# Appendix: Logarithmic divergence of MP2 in the electron gas

## 1. Premises

Hartree atomic units are used. An even number $N$ of electrons occupies a cubic cell of side $L$ and volume $\Omega=L^3$, with periodic boundary conditions and a uniform neutralising background. The density defines the Wigner–Seitz radius $r_s$ and the Fermi wave number $k_F$:

$$\frac{N}{\Omega}=\frac{3}{4\pi r_s^3}=\frac{k_F^3}{3\pi^2}.\tag{1}$$

The orbitals are plane waves whose wave vectors lie on a cubic lattice of spacing $2\pi/L$. The Coulomb interaction conserves the total momentum and the spin of each electron. Its matrix element for a momentum transfer $\mathbf q\neq0$ is $v(q)=4\pi/(\Omega q^2)$, and the background cancels the term with $\mathbf q=0$.

The reference determinant is a closed shell: all plane waves inside a sphere are doubly occupied, and all others are empty. The unperturbed Hamiltonian is the kinetic energy, and the perturbation is the Coulomb interaction. "MP2" therefore means here the second-order Møller–Plesset expression with the free-electron energies $k^2/2$ in place of the Fock eigenvalues. Every result below refers to these denominators.

Two cases are treated. In the *continuum model* the momentum sums become integrals, and transfers below a cutoff $q_c$ are omitted. In the *finite cell* the sums are kept as they stand.

## 2. The second-order energy

A single excitation changes the total momentum and so does not couple to the reference. Rayleigh–Schrödinger perturbation theory then gives

$$E^{(2)}=-\frac14\sum_{ijab}\frac{|\langle ij|ab\rangle-\langle ij|ba\rangle|^2}{\Delta},\tag{2}$$

where $i,j$ are occupied spin orbitals, $a,b$ are empty ones, and $\Delta>0$ is the kinetic energy of the excitation. Momentum conservation is built in by writing

$$\mathbf k_i=\mathbf k,\qquad \mathbf k_j=-\mathbf p,\qquad \mathbf k_a=\mathbf k+\mathbf q,\qquad \mathbf k_b=-\mathbf p-\mathbf q .$$

The element $\langle ij|ab\rangle$ transfers the momentum $\mathbf q$, and $\langle ij|ba\rangle$ transfers $\mathbf Q=\mathbf k_i-\mathbf k_b=\mathbf k+\mathbf p+\mathbf q$. The denominator is

$$\Delta=\tfrac12\left(|\mathbf k+\mathbf q|^2-k^2+|\mathbf p+\mathbf q|^2-p^2\right)=\mathbf q\cdot\mathbf Q .$$

When the square in (2) is expanded, the two squared terms are equal after relabelling $a\leftrightarrow b$. Each admits four spin assignments. The cross term requires all four spins to be parallel and admits two. Hence

$$E^{(2)}=E_d+E_x=-2\sum_{\mathbf q\mathbf k\mathbf p}\Theta\,\frac{v(q)^2}{\Delta}+\sum_{\mathbf q\mathbf k\mathbf p}\Theta\,\frac{v(q)\,v(Q)}{\Delta}.\tag{3}$$

Here $\Theta=1$ if $\mathbf k$ and $\mathbf p$ are occupied while $\mathbf k+\mathbf q$ and $\mathbf p+\mathbf q$ are empty, and $\Theta=0$ otherwise. The first sum is the direct term and the second is the exchange term.

From now on the summation momenta are measured in units of $k_F$, and the cutoff enters as $\kappa=q_c/k_F$. By (1), the lattice spacing in these units is

$$h=\frac{2\pi}{Lk_F}=\left(\frac{8\pi}{3N}\right)^{1/3}.\tag{4}$$

Each summand in (3) carries the factor $(4\pi)^2/(\Omega k_F^3)^2$. With $\Omega k_F^3=8\pi^3/h^3$ and $N=8\pi/(3h^3)$, the energies per electron become

$$\frac{E_d}{N}=-\frac{3h^9}{16\pi^5}\sum_{\mathbf q\mathbf k\mathbf p}\frac{\Theta}{q^4\Delta},\qquad \frac{E_x}{N}=\frac{3h^9}{32\pi^5}\sum_{\mathbf q\mathbf k\mathbf p}\frac{\Theta}{q^2Q^2\Delta}.\tag{5}$$

The density has dropped out of both expressions. In the continuum model each $h^3\sum$ becomes an integral over three dimensions and the occupied region is the unit sphere. The resulting energies per electron are called $e_d$ and $e_x$.

## 3. The direct term in the continuum

### Reduction to one-dimensional slices

At fixed $\mathbf q$, both $\mathbf k$ and $\mathbf p$ range over the crescent defined by $k<1$ and $|\mathbf k+\mathbf q|>1$. With $\hat{\mathbf q}=\mathbf q/q$, put

$$x=\mathbf k\cdot\hat{\mathbf q}+\frac q2,\qquad y=\mathbf p\cdot\hat{\mathbf q}+\frac q2 .$$

Then $|\mathbf k+\mathbf q|^2-k^2=2qx$, so $x>0$ in the crescent. Likewise $y>0$, and $\Delta=q(x+y)$. A section of the crescent at fixed $x$ is an annulus or a disc, of area

$$S(x)=\pi\left[1-(x-q/2)^2\right]_+-\pi\left[1-(x+q/2)^2\right]_+,\tag{6}$$

where $[z]_+=\max(z,0)$. The integral of $\Theta/\Delta$ over $\mathbf k$ and $\mathbf p$ is therefore

$$I(q)=\frac1q\int_0^\infty\!dx\int_0^\infty\!dy\,\frac{S(x)S(y)}{x+y}.\tag{7}$$

The directions of $\mathbf q$ supply a factor $4\pi$, and (5) becomes

$$e_d=-\frac{3}{4\pi^4}\int_\kappa^\infty\frac{I(q)}{q^2}\,dq .\tag{8}$$

The two expressions in brackets in (6) differ by $2qx$, so $0\le S(x)\le2\pi qx$. The support of $S$ has length at most 2, which gives $\int S(y)\,dy/(x+y)\le4\pi q$. The crescent lies inside the unit sphere, so $\int S\,dx\le4\pi/3$. Together these bounds give $I(q)\le16\pi^2/3$ for every $q$, and (8) converges at its upper limit.

### Small momentum transfer

For $q\le2$ define $\sigma(x)=S(x)/(2\pi q)$. By (6), $\sigma=x$ for $0<x<1-q/2$, and $\sigma=0$ for $x>1+q/2$. As $q\to0$ it tends to the function $\sigma_0$ that equals $x$ on $0<x<1$ and vanishes beyond.

Both $\sigma$ and $\sigma_0$ lie between 0 and 1, and they coincide outside an interval of length $q$. Thus $\int|\sigma-\sigma_0|\,dx\le q$. Since neither function exceeds its argument,

$$\left|\iint\frac{\sigma(x)\sigma(y)-\sigma_0(x)\sigma_0(y)}{x+y}\,dx\,dy\right|\le\int dx\,|\sigma(x)-\sigma_0(x)|\int dy\,\frac{\sigma(y)+\sigma_0(y)}{x+y}\le3q .$$

The limiting integral is twice its part with $y<x$, in which we put $y=xt$:

$$\int_0^1\!\!\int_0^1\frac{xy}{x+y}\,dx\,dy=2\int_0^1x^2dx\int_0^1\frac{t\,dt}{1+t}=\frac23(1-\ln2).$$

It follows that $I(q)$ differs from $\tfrac83\pi^2(1-\ln2)\,q$ by at most $12\pi^2q^2$. Equivalently,

$$\frac{3I(q)}{4\pi^4}=q\,[A+f(q)],\qquad A=\frac{2(1-\ln2)}{\pi^2},\qquad |f(q)|\le\frac{9q}{\pi^2}.\tag{9}$$

The powers of $q$ now show the origin of the divergence. The two crescents contribute $q^2$, the denominator $q^{-1}$, the squared interaction $q^{-4}$ and the volume element $q^2dq$. Their product is $dq/q$.

For $\kappa\le1$, split (8) at $q=1$ and insert (9) in the lower part:

$$e_d=A\ln\kappa+C+\int_0^\kappa\frac{f(q)}{q}\,dq,\qquad C=-\int_0^1\frac{f(q)}{q}\,dq-\frac{3}{4\pi^4}\int_1^\infty\frac{I(q)}{q^2}\,dq .\tag{10}$$

The bounds on $f$ and $I$ make $C$ a finite constant. The remaining integral in $e_d$ is at most $9\kappa/\pi^2$ in magnitude and vanishes with the cutoff.

## 4. The direct term in a finite cell

The smallest transfer in the cell is $h$, but the sums over $\mathbf k$ and $\mathbf p$ are discrete as well, so their difference from integrals has to be bounded. Define $I_h(\mathbf q)=h^6\sum_{\mathbf k\mathbf p}\Theta/\Delta$, so that

$$\frac{E_d}{N}=-\frac{3}{16\pi^5}\,h^3\sum_{\mathbf q\ne0}\frac{I_h(\mathbf q)}{q^4}.\tag{11}$$

Let $h\to0$ through closed shells, with all $O$ symbols uniform in $\mathbf q$. Assigning a cube of volume $h^3$ to each lattice point shows that the occupied sphere has radius $1+O(h)$. For $q>3$ and small $h$, every denominator then exceeds 1. Hence $I_h$ is bounded there, and these transfers contribute $O(1)$ to (11).

For $h\le q\le3$, let $V(\xi)=\int_0^\xi S\,dx$ be the volume of the part of the crescent with $x<\xi$. Let $V_h(\xi)$ be $h^3$ times the number of allowed lattice vectors with $x<\xi$. The identity $1/(x+y)=2\int_x^\infty d\xi\int_y^\infty d\eta\,(\xi+\eta)^{-3}$ turns (7) into

$$qI=2\int_0^\infty\!\!\int_0^\infty\frac{V(\xi)V(\eta)}{(\xi+\eta)^3}\,d\xi\,d\eta ,\tag{12}$$

and the same relation connects $I_h$ with $V_h$.

The difference $V_h-V$ comes from cubes within a distance $O(h)$ of the boundary of the region. That boundary consists of at most two spherical zones of height at most $\xi$ and a flat section of area at most $2\pi q\xi$. The layer around it has volume $O(h\xi+h^2)$.

On the lattice, $2qx=|\mathbf k+\mathbf q|^2-k^2$ is a positive integer multiple of $h^2$. Thus $V_h$ vanishes below $\xi_0=h^2/(2q)$, where $V\le\pi q\xi^2=O(h^2\xi)$. Both volumes are constant for $\xi>3$. With $\mu(\xi)=\min(\xi,3)$, and with $H(\xi)$ equal to 1 above $\xi_0$ and 0 below it, these facts read

$$V=O(q\mu),\qquad V_h-V=O(h\mu)+O(h^2H).$$

Against the kernel $(\xi+\eta)^{-3}$, the product $\mu(\xi)\mu(\eta)$ integrates to a constant, $\mu(\xi)H(\eta)$ to $O(\ln(1/h))$, and $H(\xi)H(\eta)$ to $1/(4\xi_0)$. Equation (12) therefore gives

$$q(I_h-I)=O\!\left(qh+h^2+(qh^2+h^3)\ln\frac1h+\frac{h^4}{\xi_0}\right)=O(qh),$$

where the last step uses $h\le q$. Combined with (9) and the bound on $I$, this yields

$$I_h=\frac{4\pi^4}{3}Aq+O(q^2)+O(h).$$

Insert this in (11) with $\mathbf q=h\mathbf n$, where $\mathbf n$ is an integer vector and $0<n\le3/h$. The $O(h)$ term contributes at most a multiple of the convergent sum $\sum n^{-4}$. The $O(q^2)$ term contributes at most a multiple of $h\sum n^{-2}$, which is bounded.

The leading term is $-(A/4\pi)\sum n^{-3}$. Because $n^{-3}$ differs from its mean over the surrounding unit cube by $O(n^{-4})$, this sum equals $4\pi\ln(1/h)+O(1)$. With (4),

$$\frac{E_d}{N}=A\ln h+O(1)=-\frac A3\ln N+O(1).\tag{13}$$

## 5. The exchange term in the continuum

Without a cutoff, (5) gives

$$e_x=\frac{3X}{32\pi^5},\qquad X=\int d^3q\,d^3k\,d^3p\,\frac{\Theta}{q^2Q^2\,\mathbf q\cdot\mathbf Q}.$$

The integrand is non-negative. By Tonelli's theorem the integrations may be done in any order, and a finite result proves convergence.

### Removing the overall scale

Replace $\mathbf k,\mathbf p$ by $\mathbf Q$ and $\mathbf P=(\mathbf k-\mathbf p)/2$, a change with unit Jacobian. The four momenta are

$$\mathbf k_{i,j}=\mathbf P\pm\tfrac12(\mathbf Q-\mathbf q),\qquad \mathbf k_{a,b}=\mathbf P\pm\tfrac12(\mathbf Q+\mathbf q).$$

The condition $\Theta=1$ reads $M<1<m$, with $M=\max(k_i^2,k_j^2)$ and $m=\min(k_a^2,k_b^2)$. The angle $\theta$ between $\mathbf q$ and $\mathbf Q$ is acute because $\Delta>0$. Integration over the orientation of this pair gives $8\pi^2\sin\theta\,d\theta$, so

$$X=8\pi^2\int_0^{\pi/2}\tan\theta\,d\theta\int\frac{dq\,dQ}{qQ}\int d^3P\;\Theta .$$

Put $q=\lambda\sqrt r$ and $Q=\lambda/\sqrt r$, for which $dq\,dQ/(qQ)=(d\lambda/\lambda)(dr/r)$, and measure all vectors in units of $\lambda$. In the rescaled variables $qQ=1$, and the condition becomes $m^{-1/2}<\lambda<M^{-1/2}$. The volume element of $\mathbf P$ supplies $\lambda^3$, so the integral over $\lambda$ is $\tfrac13(M^{-3/2}-m^{-3/2})$ where $m>M$, and zero elsewhere.

The component $z$ of $\mathbf P$ normal to the plane of $\mathbf q$ and $\mathbf Q$ adds $z^2$ to both $M$ and $m$. From here on $\mathbf P$, $M$ and $m$ denote their values at $z=0$. Since $\int_{-\infty}^\infty(M+z^2)^{-3/2}dz=2/M$,

$$X=\frac{16\pi^2}{3}\int_0^{\pi/2}\tan\theta\,d\theta\int_0^\infty\frac{dr}{r}\int_{m>M}d^2P\left(\frac1M-\frac1m\right).\tag{14}$$

### Angular variables in the plane

The four differences between a squared empty momentum and a squared occupied momentum are $\cos\theta\pm2\mathbf P\cdot\mathbf q$ and $\cos\theta\pm2\mathbf P\cdot\mathbf Q$. The condition $m>M$ requires all four to be positive. Define the angles $\phi$ and $\psi$ by

$$2\mathbf P\cdot\mathbf q=\sin\theta\tan\phi,\qquad 2\mathbf P\cdot\mathbf Q=\sin\theta\tan\psi .$$

The region becomes the square $|\phi|,|\psi|<\beta$ with $\beta=\pi/2-\theta$. Solving these two linear equations for $\mathbf P$ gives

$$d^2P=\frac{\sin\theta\,d\phi\,d\psi}{4\cos^2\phi\cos^2\psi},\qquad 4P^2=\frac{\tan^2\phi}{r}+r\tan^2\psi-2\cos\theta\tan\phi\tan\psi .$$

By the addition theorems, each of the four squared momenta takes the form

$$\frac{\rho+1/\rho+2\cos\chi}{4\cos\phi\cos\psi},\qquad \rho=r\,\frac{\cos\phi}{\cos\psi}.$$

The angle is $\chi=\theta\mp(\phi+\psi)$ for $a,b$ and $\chi=\pi-\theta\mp(\psi-\phi)$ for $i,j$. The minimum $m$ thus has $\chi=\theta+|\phi+\psi|$, and the maximum $M$ has $\chi=\pi-\theta-|\phi-\psi|$. Both angles lie between 0 and $\pi$ and are independent of $r$. The integral over $r$ follows from

$$\int_0^\infty\frac{d\rho}{\rho^2+2\rho\cos\chi+1}=\frac{\chi}{\sin\chi}.$$

At fixed $\theta$ the two resulting terms are bounded on the square, so we may substitute $\psi\to-\psi$ in the term from $M$ alone. With $\chi=\theta+|\phi+\psi|$ in both terms, (14) becomes

$$X=\frac{16\pi^2}{3}\int_0^{\pi/2}d\theta\,\frac{\sin^2\theta}{\cos\theta}\int_{-\beta}^{\beta}\!\int_{-\beta}^{\beta}\frac{d\phi\,d\psi}{\cos\phi\cos\psi}\,\frac{\pi-2\chi}{\sin\chi}.\tag{15}$$

The two signs of $\omega=\phi+\psi$ contribute equally. For $\omega=\chi-\theta>0$, the identity $\tan\phi+\tan\psi=\sin\omega/(\cos\phi\cos\psi)$ gives

$$\int_{\omega-\beta}^{\beta}\frac{d\phi}{\cos\phi\cos(\omega-\phi)}=\frac{2}{\sin(\chi-\theta)}\ln\frac{\sin\chi}{\sin\theta}.$$

Therefore

$$X=\frac{64\pi^2}{3}\int_0^{\pi/2}d\theta\,\frac{\sin^2\theta}{\cos\theta}\int_\theta^{\pi-\theta}d\chi\,\frac{\pi-2\chi}{\sin\chi\,\sin(\chi-\theta)}\ln\frac{\sin\chi}{\sin\theta}.\tag{16}$$

### The remaining integrals

Fold the range $\chi>\pi/2$ onto $\chi<\pi/2$ by $\chi\to\pi-\chi$. This reverses the sign of $\pi-2\chi$ and produces the combination

$$\frac1{\sin(\chi-\theta)}-\frac1{\sin(\chi+\theta)}=\frac{2\cos\chi\sin\theta}{\sin^2\chi-\sin^2\theta}.$$

The integrand is again non-negative. The substitutions $\sin\chi=w$ and $\sin\theta=wt$, with $\pi-2\chi=2\arccos w$, map the region onto the unit square:

$$X=\frac{256\pi^2}{3}\int_0^1dt\,\frac{t^3\ln(1/t)}{1-t^2}\int_0^1dw\,\frac{w\arccos w}{1-w^2t^2}.\tag{17}$$

Integration by parts reduces the inner integral to a standard one:

$$\int_0^1\frac{w\arccos w}{1-w^2t^2}\,dw=-\frac1{2t^2}\int_0^{\pi/2}\ln(1-t^2\sin^2\chi)\,d\chi=-\frac{\pi}{2t^2}\ln\frac{1+\sqrt{1-t^2}}{2}.$$

With $u=\sqrt{1-t^2}$ and the prefactor $3/(32\pi^5)$ restored,

$$e_x=\frac{2}{\pi^2}\int_0^1\ln(1-u^2)\,\ln\frac{1+u}{2}\,\frac{du}{u}.\tag{18}$$

The power series of the logarithm gives $\int_0^1\ln(1-u^2)\,du/u=-\pi^2/12$, so the part proportional to $\ln2$ contributes $\pi^2\ln2/12$ to the integral. For the rest, write $\ell_\pm=\ln(1\pm u)$ and use

$$(\ell_++\ell_-)\,\ell_+=\tfrac34(\ell_++\ell_-)^2+\tfrac14(\ell_+-\ell_-)^2-\ell_-^2 .$$

In the three squares substitute $s=1-u^2$, $s=(1-u)/(1+u)$ and $s=1-u$, respectively. Expanding in geometric series and using $\int_0^1s^{n-1}\ln^2s\,ds=2/n^3$ gives, for their integrals against $du/u$, the values $\zeta(3)$, $\tfrac72\zeta(3)$ and $2\zeta(3)$. Here $\zeta(3)=\sum_{n\ge1}n^{-3}$. The weighted sum is $-\tfrac38\zeta(3)$, and so

$$e_x=\frac{\ln2}{6}-\frac{3\zeta(3)}{4\pi^2}.\tag{19}$$

## 6. Result

The integrand of the exchange term is non-negative, so its value with a cutoff rises to (19) as $q_c\to0$, by monotone convergence. For the unpolarised three-dimensional gas with the Coulomb interaction and free-electron denominators, the second-order energy per electron in the continuum model is therefore

$$e_d+e_x=\frac{2(1-\ln2)}{\pi^2}\ln\frac{q_c}{k_F}+C+\frac{\ln2}{6}-\frac{3\zeta(3)}{4\pi^2}+o(1)\qquad(q_c\to0).\tag{20}$$

The coefficient of the logarithm is $A=$ 0.0622 hartree, and the exchange term is 0.0242 hartree. Because the exchange term is finite, it cannot cancel the logarithm, and the energy per electron tends to $-\infty$ at every density.

In a closed-shell cubic cell, (13) gives the direct energy per electron as $-(A/3)\ln N$ plus a bounded term, with $A/3=$ 0.0207 hartree. It has no finite thermodynamic limit.

## 7. Numerical illustration: the electron gas at the density of aluminium

Aluminium is represented by the uniform gas with $r_s=$ 2.07, and the numbers below belong to this model. Equation (1) gives $k_F=$ 17.5 nm⁻¹. We evaluate the continuum integral (8) with the cutoff set to the smallest transfer of a cell of $N$ electrons, $q_c=2\pi/L$, so that $\kappa=h$. For closed-shell $N$ it differs from the lattice sum by a bounded amount, by (10) and (13). The round values of $N$ below serve to set the cell side and the cutoff of the continuum integral.

Since $S$ is piecewise quadratic, both integrations in (7) are elementary. For $q<2$ they give

$$\frac{I(q)}{\pi^2}=\left(\frac{29}{15}-\frac83\ln2\right)q-\frac{q^3}{20}+\sum_\pm\frac{(2\pm q)^3(32\mp18q+3q^2)}{240\,q}\ln\left(1\pm\frac q2\right),$$

and for $q>2$

$$\frac{I(q)}{\pi^2}=\frac{2(22+q^2)}{15}+\sum_\pm\frac{(q\pm2)^3(q^2\mp6q+4)}{30\,q}\ln\left(1\pm\frac2q\right).$$

Quadrature of (8) then yields the following energies per electron. The density fixes the cell side, while the energies depend on $N$ through $\kappa$.

| $N$ | $L$ (nm) | $\kappa=q_c/k_F$ | $e_d$ (eV) | $A\ln\kappa$ (eV) | $e_d-A\ln\kappa$ (eV) |
|---|---|---|---|---|---|
| 100 | 0.820 | 0.438 | -2.130 | -1.399 | -0.732 |
| 1000 | 1.77 | 0.203 | -3.403 | -2.697 | -0.706 |
| 10000 | 3.80 | 0.0943 | -4.696 | -3.996 | -0.700 |
| 100000 | 8.20 | 0.0438 | -5.994 | -5.295 | -0.699 |

The last column approaches the constant $C$ of (10). Between the last two rows the direct energy falls by 1.297 eV, compared with the limiting value $(A/3)\ln10=$ 1.299 eV for each tenfold increase of $N$. The exchange term (19) adds 0.658 eV per electron. The logarithmic term falls by that same amount each time $N$ is multiplied by $\exp(3e_x/A)=$ 3.21.

The direct energy per electron falls without bound as $N$ grows and becomes parallel to the straight line $A\ln\kappa$, from which it is offset by the constant $C$. The curves belong to the continuum model with the cutoff $\kappa=h=(8\pi/3N)^{1/3}$ and are the same at every density. Adding the exchange term (19), taken without a cutoff, raises the curve by 0.658 eV and leaves its slope unchanged.

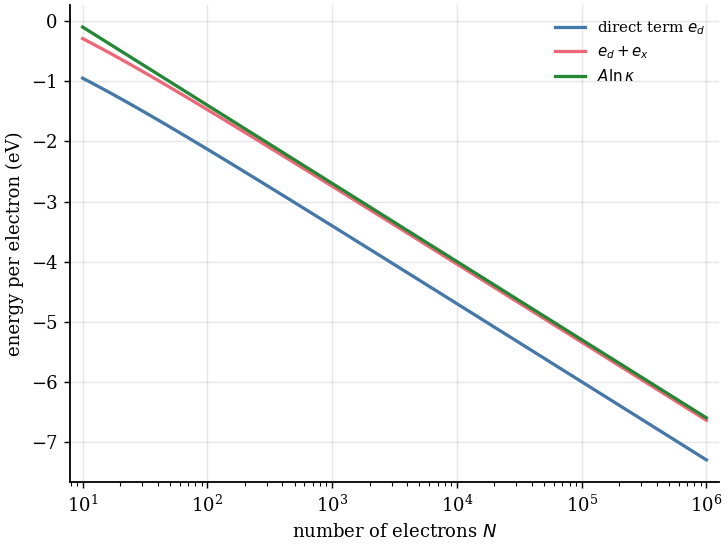

